# Adsorption-delayed emptying of a long vacuum tube

**Problem.** A straight round tube of diameter $d$ and length $L$ holds a dilute vapour that also adsorbs on the wall. The end $x=0$ is closed; the end $x=L$ opens into an ideal pump. Show that the slowest decay time of the vapour is

$$T_1=\frac{12L^2}{\pi^2 d\,v}\left(1+\frac{s\,v\,\tau}{d}\right),$$

where $v$ is the mean molecular speed, $s$ the sticking probability and $\tau$ the mean time an adsorbed molecule stays on the wall. Evaluate it for water in a glass capillary leading to an analyser.

## Premises and conventions

1. **Molecular flow.** Molecules collide with the wall and not with one another.
2. **Diffuse wall.** Every molecule leaving the wall, whether it had stuck or not, leaves with the cosine law and the thermal velocity distribution of the wall temperature $T$. This temperature is uniform and constant.
3. **Dilute adsorption.** The coverage is so small that $s$ and $\tau$ do not depend on it. Adsorbed molecules do not move along the wall or enter it.
4. **Local equilibrium.** At each $x$, adsorption and desorption balance. Part 5 tests this premise for the slowest mode.
5. **Long tube.** The result is the leading order for $d/L\to0$, with $s>0$ fixed.
6. **Ideal pump.** A molecule that leaves through the mouth does not return.

The gas density $n(x,t)$ counts molecules per volume, the wall density $\sigma(x,t)$ counts adsorbed molecules per wall area, and the current density $J$ is positive towards the pump. "Decay time" means the time in which a mode falls by the factor $e$. For molecules of mass $m$, the Maxwell distribution gives

$$v=\sqrt{\frac{8k_BT}{\pi m}} .$$

## Part 1. Flux onto the wall and adsorbed amount

In a gas with isotropic velocities, the fraction $d\Omega/4\pi$ of the molecules moves within the solid angle $d\Omega$. The flux onto a unit of wall area is therefore

$$\Gamma=\frac{n v}{4\pi}\int_0^{2\pi}d\varphi\int_0^{\pi/2}\cos\vartheta\,\sin\vartheta\,d\vartheta=\frac{n v}{4},$$

with $\vartheta$ measured from the wall normal. Of this flux the part $s\Gamma$ sticks. Adsorbed molecules leave at the rate $\sigma/\tau$ per area, so

$$\frac{\partial\sigma}{\partial t}=\frac{s\,n\,v}{4}-\frac{\sigma}{\tau}.$$

Local equilibrium sets the two terms on the right equal:

$$\sigma=\frac{s\,v\,\tau}{4}\,n .$$

A unit length of tube has volume $\pi d^2/4$ and wall area $\pi d$. The ratio of adsorbed to gaseous molecules is then

$$K=\frac{\pi d\,\sigma}{(\pi d^2/4)\,n}=\frac{4\sigma}{d\,n}=\frac{s\,v\,\tau}{d}.$$

The total number of molecules per unit length is $(\pi d^2/4)(1+K)\,n$.

## Part 2. Current in molecular flow

Let $a=d/2$. In the long-tube limit, $n$ varies on the scale $L$, so near a chosen cross-section at $z=0$ it is replaced by

$$n(z)=n_0+g z,\qquad g=\frac{\partial n}{\partial x}.$$

**What the wall emits.** In local equilibrium the desorbing flux equals the sticking flux. Together with the unstuck molecules, the wall thus emits the flux $\Gamma=nv/4$. By the cosine law and the thermal speeds, the molecules emitted at $z$ have the same phase-space density, in their directions of flight, as an equilibrium gas of density $n(z)$. This density is conserved along a free flight.

A linear profile is consistent with this emission. Flights arriving at polar angles $\theta$ and $\pi-\theta$ from the tube axis start at equal distances on opposite sides of the point of arrival. Their departures from the local value cancel, both in the gas density and in the flux onto the wall.

**Sum over directions.** Take a point of the cross-section and a flight direction with polar angle $\theta$ from the axis and azimuth $\varphi$. Let $b$ be the distance from the point back to the wall, projected on the cross-section. The flight has length $b/\sin\theta$ and began at

$$z=-\frac{b\cos\theta}{\sin\theta}.$$

The number of molecules crossing the whole section per time, counted with sign, is

$$\dot N=\frac{v}{4\pi}\int dA\int_0^{2\pi}d\varphi\int_0^{\pi}\left(n_0-\frac{g\,b\cos\theta}{\sin\theta}\right)\cos\theta\,\sin\theta\,d\theta .$$

The term with $n_0$ integrates to zero. In the other term $\sin\theta$ cancels, and $\int_0^\pi\cos^2\theta\,d\theta=\pi/2$. Hence

$$\dot N=-\frac{g v}{8}\int dA\int_0^{2\pi} b\,d\varphi .$$

**Sum over the cross-section.** Fix $\varphi$ and cut the disc into chords parallel to this direction. The chord at distance $y$ from the centre has length $c=2\sqrt{a^2-y^2}$. Along it $b$ runs from $0$ to $c$ and contributes $c^2/2$. Thus

$$\int b\,dA=\int_{-a}^{a}2(a^2-y^2)\,dy=\frac{8a^3}{3}.$$

This value is the same for each $\varphi$, so the integral over $\varphi$ multiplies it by $2\pi$:

$$\dot N=-\frac{g v}{8}\cdot\frac{16\pi a^3}{3}=-\frac{2\pi a^3 v}{3}\,g .$$

Division by the area $\pi a^2$ gives

$$J=-D\,\frac{\partial n}{\partial x},\qquad D=\frac{2av}{3}=\frac{d\,v}{3}.$$

**Use of the linear profile.** Flights longer than $\eta L$, with $\eta$ a fixed small number, require $\sin\theta<d/(\eta L)$. The integrand $\cos^2\theta$ is bounded, so the share of these directions in the $\theta$ integral vanishes as $d/L\to0$. The remaining flights stay within $\eta L$, where the profile becomes linear as $\eta\to0$.

## Part 3. Balance equation and end conditions

The number of molecules in a slice changes through the gas current alone, since adsorbed molecules do not move along the wall. With the amount per length from Part 1,

$$\frac{\pi d^2}{4}(1+K)\frac{\partial n}{\partial t}=-\frac{\pi d^2}{4}\frac{\partial J}{\partial x}.$$

Inserting $J$ gives a diffusion equation:

$$(1+K)\frac{\partial n}{\partial t}=\frac{d\,v}{3}\,\frac{\partial^2 n}{\partial x^2}.$$

**Closed end.** No current passes $x=0$, so $\partial n/\partial x=0$ there. The end cap has the area $\pi d^2/4$, which is the fraction $d/(4L)$ of the side wall. Its adsorbed amount drops out at leading order.

**Pumped end.** With no return from the pump, the current at the mouth is proportional to the density there: $J=\beta v\,n(L)$, where the positive number $\beta$ is fixed by the shape of the mouth and does not depend on $L$. Equating this to the diffusive current gives

$$n(L)=-\frac{d}{3\beta}\,\frac{\partial n}{\partial x}\bigg|_{x=L}.$$

The gradient is of order $n/L$, so $n(L)$ is of order $d/L$ relative to the density inside. At leading order $n(L)=0$.

## Part 4. Decay modes

Set $n=\phi(x)\,e^{-t/T}$. The diffusion equation becomes

$$-\phi''=k^2\phi,\qquad k^2=\frac{3(1+K)}{d\,v\,T},\qquad \phi'(0)=0,\quad \phi(L)=0 .$$

Multiplying by $\phi$ and integrating by parts, with zero boundary terms, gives $k^2\int\phi^2dx=\int\phi'^2dx$. The right side is positive, because a constant $\phi$ that vanishes at $L$ is zero everywhere. So $k$ is real and nonzero. The condition at $x=0$ selects $\phi=\cos kx$, and the condition at $x=L$ requires $\cos kL=0$:

$$k_j=\frac{(2j+1)\pi}{2L},\qquad j=0,1,2,\dots$$

The decay times are

$$T^{(j)}=\frac{3(1+K)}{d\,v\,k_j^2}=\frac{12L^2(1+K)}{(2j+1)^2\pi^2 d\,v}.$$

The longest belongs to $j=0$:

$$\boxed{T_1=\frac{12L^2}{\pi^2 d\,v}\left(1+\frac{s\,v\,\tau}{d}\right)}$$

This mode is present for every initial density that is non-negative and not zero everywhere. Its amplitude is proportional to $\int_0^L n(x,0)\cos(\pi x/2L)\,dx$, and the cosine is positive for $0\le x<L$.

**Remaining amount.** Let the tube start with uniform density $n_0$ and an equilibrated wall. By the Sturm–Liouville theorem the modes form a complete orthogonal set. Since $\int_0^L\cos^2k_jx\,dx=L/2$ and $\int_0^L\cos k_jx\,dx=(-1)^j/k_j$, the amplitude of mode $j$ is $2n_0(-1)^j/(k_jL)$. Integrating the density over the tube and dividing by $n_0L$ gives the remaining fraction of all molecules, gaseous and adsorbed:

$$f(t)=\sum_{j=0}^{\infty}\frac{8}{(2j+1)^2\pi^2}\,e^{-(2j+1)^2t/T_1}.$$

At $t=0$ the sum is 1. The terms with $j\ge1$ have coefficients that add up to $1-8/\pi^2$, and each decays at least as fast as $e^{-9t/T_1}$. Hence

$$0<f(t)-\frac{8}{\pi^2}e^{-t/T_1}\le\left(1-\frac{8}{\pi^2}\right)e^{-9t/T_1}.$$

## Part 5. Test of local equilibrium

Keep the current law $J=-D\,\partial n/\partial x$, but let the wall follow its rate equation from Part 1. For a mode in which both densities decay as $e^{-\lambda t}$, that equation gives

$$\sigma=\frac{s\,v\,\tau}{4}\,\frac{n}{1-\lambda\tau}.$$

The balance of molecules with $k=\pi/(2L)$ then reads

$$\lambda\left(1+\frac{K}{1-\lambda\tau}\right)=Dk^2=\frac{1+K}{T_1}.$$

The left side rises from $0$ without bound as $\lambda$ goes from $0$ to $1/\tau$, so there is one root in this interval. It can be enclosed from both sides.

- Since $1/(1-\lambda\tau)>1$, the bracket exceeds $1+K$, and therefore $\lambda<1/T_1$.
- The bracket is also smaller than $(1+K)/(1-\lambda\tau)$. Therefore $\lambda>(1-\lambda\tau)/T_1$, and with the first bound $\lambda>(1-\tau/T_1)/T_1$.

For $\tau<T_1$ this gives

$$T_1<\frac1\lambda<\frac{T_1}{1-\tau/T_1}.$$

The small parameter has a bound without $\tau$, because $1+K>s\,v\,\tau/d$:

$$\frac{\tau}{T_1}=\frac{\pi^2 d\,v\,\tau}{12L^2(1+K)}<\frac{\pi^2d^2}{12\,s\,L^2}.$$

For fixed $s$ the right side vanishes as $d/L\to0$. In a long tube the slowest mode is therefore in local equilibrium, even when the molecules stay on the wall for a long time.

## Part 6. Water in a glass capillary

A capillary of length 0.5 m and inner diameter 0.5 mm leads to an analyser whose inlet acts as the ideal pump. The far end is closed by a valve. The temperature is 298 K and the molecular mass of water is 18.015 amu. At the start the water vapour has a uniform pressure of 0.001 Pa and is in equilibrium with the wall.

The wall is a model surface with an assumed sticking probability of 0.2 and an assumed mean stay of 1 ms. The times below are results of this model.

**Decay time.** The steps are:

| Quantity | Formula | Value |
|---|---|---|
| Mean speed | $v=\sqrt{8k_BT/(\pi m)}$ | 592 m/s |
| Adsorbed-to-gas ratio | $K=s\,v\,\tau/d$ | 237 |
| Decay time with $K=0$ | $12L^2/(\pi^2d\,v)$ | 1.03 s |
| Decay time with adsorption | $T_1$ | 244 s |

Adsorption lengthens the emptying by the factor $1+K=$ 238.

The decay time $T_1$ is nearly constant for short stays on the wall and grows in proportion to $\tau$ for long ones. It is plotted against $\tau$ together with its two terms, for water at 298 K in the capillary with $L=$ 0.5 m, $d=$ 0.5 mm and $s=$ 0.2. The two terms cross at $K=1$, where $\tau=d/(sv)=$ 0.00422 ms and $T_1$ is twice the decay time without adsorption.

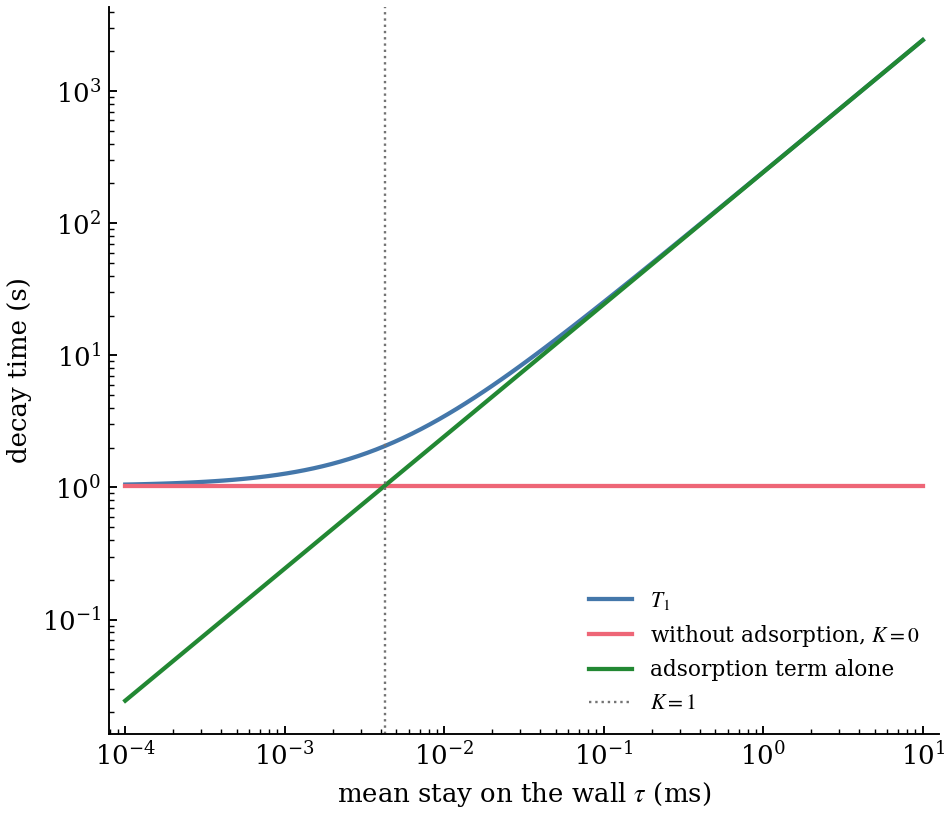

**Time to a chosen residue.** The slowest mode falls to the fraction $f=$ 0.01 of the initial amount at

$$t_f=T_1\ln\frac{8}{\pi^2f},$$

which is 1070 s. By the bound in Part 4, the other modes then add at most 1.3 × 10⁻¹⁸ to the fraction.

**Check of the premises.**

- *Molecular flow.* The initial density is $n_0=p_0/(k_BT)=$ 2.43 × 10¹⁷ m⁻³. For hard spheres with an assumed collision diameter $\delta$ of 0.4 nm, the mean free path $1/(\sqrt2\,\pi\delta^2n_0)$ is 5.79 m, which is more than 1000 tube diameters.
- *Dilute adsorption.* The initial wall density is $s\,v\,\tau\,n_0/4=$ 7.19 × 10¹⁵ m⁻². With an assumed 10 adsorption sites per nm², the occupied fraction is 7.19 × 10⁻⁴, which is below one hundredth.
- *Local equilibrium.* The ratio $\tau/T_1$ is 4.10 × 10⁻⁶, so by Part 5 the wall kinetics changes the decay time by less than one part in 10,000.

By the maximum principle for the diffusion equation, the density does not exceed $n_0$ at any later time, so the first two conditions persist during the emptying.

**Answer:** in this model the water in the capillary decays with a slowest time of 244 s, compared with 1.03 s for the same tube without adsorption.